# Breakup of a cylindrical pore: limits, scaling and void size

**Problem.** A silicon separation layer contains long cylindrical pores of radius $r$ = 20 nm. Find the spacing and radius of the voids left by breakup, the limiting regimes, and the crossovers between them.

**Premises.** Surface energy $\gamma$ and surface diffusivity $D_s$ are isotropic and uniform. Matter moves along the pore surface alone, so each pore keeps its volume. The fastest-growing small ripple sets the spacing, and each wavelength closes into one spherical void. The numbers below are results of this model.

## (a) Dimensional analysis

With atomic volume $\Omega$ and areal density $\nu$ of mobile atoms, the kinetics enter through

$$B=\frac{D_s\gamma\Omega^2\nu}{k_BT},\qquad [B]=\text{length}^4/\text{time}.$$

An isolated, infinitely long pore with an infinitesimal ripple is described by $r$ and $B$. No length can be formed from $B$ without a time. Hence

$$\lambda_m=c_1r,\qquad R=c_2r,\qquad \tau=c_3\,r^4/B .$$

Temperature changes the breakup time through $B$ and leaves spacing and void radius unchanged. Doubling $r$ at fixed $B$ doubles both lengths and multiplies the time by 16.

## (b) Ripple wavelength

Let the pore surface be at $r+\delta(\theta,z,t)$. Define $H$ as the sum of principal curvatures, positive for the cylindrical pore. To first order,

$$H=\frac1r-\frac{\delta}{r^2}-\nabla^2\delta,\qquad \nabla^2=\frac{1}{r^2}\partial_\theta^2+\partial_z^2 .$$

The chemical potential of surface atoms is $\mu_0-\gamma\Omega H$, because the solid lies outside the pore. Atoms flow down its gradient, and removal of solid enlarges the pore, so $\partial_t\delta=B\nabla^2H$.

For $\delta\propto\cos m\theta\,\cos kz\;e^{\sigma t}$ and $q=kr$,

$$\frac{\sigma r^4}{B}=(m^2+q^2)(1-m^2-q^2).$$

For integer $m\ge1$ and $q>0$ the second factor is negative, so these modes decay. The axisymmetric mode $m=0$ has

$$\frac{\sigma r^4}{B}=q^2(1-q^2).$$

- **Long waves, $q\ll1$:** $\sigma\simeq (Bk^2/r^2)(1-q^2)$. Growth is slow because atoms must travel far.
- **Short waves, $q\gg1$:** $\sigma\simeq -Bk^4(1-q^{-2})$. The leading decay rate does not contain $r$.
- **Crossover:** the two terms cancel at $q=1$, so growth requires $\lambda>2\pi r$.

Setting the derivative $2q-4q^3$ to zero gives $q_m=1/\sqrt2$, and therefore

$$\boxed{\lambda_m=2\sqrt2\,\pi r},\qquad \sigma_m=\frac{B}{4r^4}.$$

The coefficient is $c_1$ = 8.89, and the growth time $1/\sigma_m$ has $c_3=4$.

Which ripples grow on a pore of radius $r$ = 20 nm, and which of them grows fastest? The plot shows the scaled growth rate $\sigma r^4/B$ of the axisymmetric mode against the wavelength $\lambda=2\pi/k$. The rate turns positive at $2\pi r$ = 126 nm, peaks at $\lambda_m$ = 178 nm, and falls more gradually on the long-wave side than on the short-wave side.

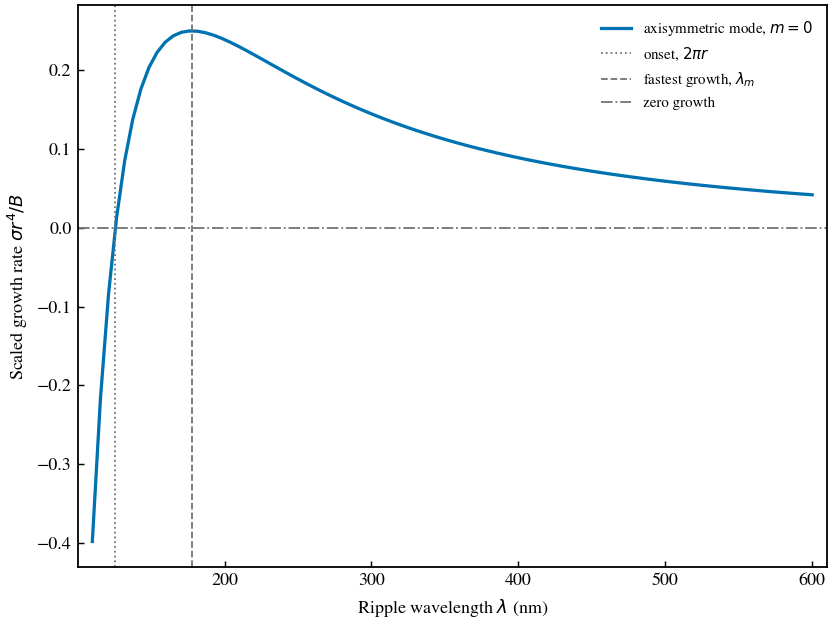

## (c) Void radius and ripple amplitude

Equating the volume of one pore wavelength to that of a sphere,

$$\pi r^2\lambda=\frac{4\pi}{3}R^3\quad\Rightarrow\quad R=\left(\frac{3\lambda r^2}{4}\right)^{1/3}.$$

At $\lambda=\lambda_m$,

$$\boxed{R=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}r},$$

with $c_2$ = 1.88. Since $R\propto\lambda^{1/3}$, a small fractional change in spacing changes $R$ by one third of that fraction.

**Small amplitude.** For $\rho=\bar r+\varepsilon\cos kz$, volume conservation requires $\bar r^2+\varepsilon^2/2=r^2$, so $\bar r\simeq r-\varepsilon^2/(4r)$. The slope adds a mean relative area $k^2\varepsilon^2/4$. The total relative area change is

$$\frac{\Delta A}{A}=\frac{\varepsilon^2}{4r^2}(q^2-1)+O(\varepsilon^4),$$

which changes sign at the same threshold $q=1$.

**Large amplitude.** The final spheres and the original cylinder have the area ratio

$$\frac{4\pi R^2}{2\pi r\lambda}=\frac{3r}{2R}=\left(\frac{9r}{2\lambda}\right)^{1/3}.$$

Spheres have the smaller area for $\lambda>9r/2$. They fit on the axis without touching when $2R<\lambda$, which gives $\lambda>\sqrt6\,r$. Between $9r/2$ and $2\pi r$, spheres have less area than the cylinder, yet small ripples decay.

For widely spaced voids, the solid gap between neighbours on one axis is

$$\lambda-2R=\lambda\left[1-\left(\frac{6r^2}{\lambda^2}\right)^{1/3}\right].$$

## (d) Finite pore length

Model the finite pore as a periodic segment of length $L$. The allowed values are $q_n=2\pi nr/L$, where $n$ is the number of voids. Modes $n$ and $n+1$ grow equally fast when $q_n^2+q_{n+1}^2=1$, hence at

$$L_n=2\pi r\sqrt{n^2+(n+1)^2}.$$

- **Short segment, $L<L_0=2\pi r$:** no growing ripple fits.
- **Long segment:** $n$ voids are selected for $L_{n-1}<L<L_n$. At the ends of this interval,

$$\frac{L/n}{\lambda_m}=\sqrt{1\pm\frac1n+\frac1{2n^2}}\simeq1\pm\frac1{2n}.$$

The corresponding leading change in $R$ is $\pm1/(6n)$ as a fraction.

For an assumed segment length of 1000 nm, $n=6$ grows fastest. The spacing is 167 nm and the void radius is 36.8 nm.

## (e) Porosity and the weak plane

Take parallel pores on a square lattice of pitch $a$, with porosity $\phi=\pi r^2/a^2$. Assume that their void centres lie in common planes normal to the pores. Before pores touch, their surface flows are independent.

**Low porosity.** The solid area fraction in a plane through the void centres is

$$f=1-\frac{\pi R^2}{a^2}=1-\phi\left(\frac Rr\right)^2 .$$

It was $1-\phi$ before breakup. Since $R>r$, breakup concentrates the missing solid area in these planes. At an assumed porosity of 0.2, $f$ falls from 0.800 to 0.292: this is the weak plane.

**Contact.** Neighbouring spheres touch at $2R=a$, or

$$\phi_1=\frac{\pi}{4}\left(\frac rR\right)^2 .$$

**Higher porosity.** Draw the single-pore spheres without letting them merge, and set $w^2=\phi/\phi_1-1$. Adding back the doubly counted disc overlap gives, for $0\le w\le1$,

$$f=1-\frac\pi4(1+w^2)+(1+w^2)\arctan w-w .$$

Near contact the overlap correction is $+\tfrac23w^3$. The discs cover the plane at $w=1$, or $\phi_2=2\phi_1$.

For a high-porosity layer with an assumed porosity of 0.5, the pitch is 50.1 nm, smaller than the single-pore void diameter of 75.3 nm. Separate voids of this size cannot form in register. The pores meet first, and the disc construction leaves no solid in the plane. Because overlapping spheres count some void volume twice, this construction does not determine the merged shape.

## (f) Results for the setting

| Quantity | Formula | Value |
|---|---|---|
| Spheres touch along one axis | $\lambda=\sqrt6\,r$ | 49.0 nm |
| Equal areas of spheres and cylinder | $\lambda=9r/2$ | 90 nm |
| Onset of ripple growth | $\lambda=2\pi r$ | 126 nm |
| Void spacing, long isolated pore | $\lambda_m=2\sqrt2\,\pi r$ | 178 nm |
| Void radius, long isolated pore | $R=(3\pi/\sqrt2)^{1/3}r$ | 37.6 nm |
| Solid gap along the axis | $\lambda_m-2R$ | 102 nm |
| Lateral contact in register | $\phi_1$ | 0.222 |
| Complete disc coverage | $\phi_2$ | 0.444 |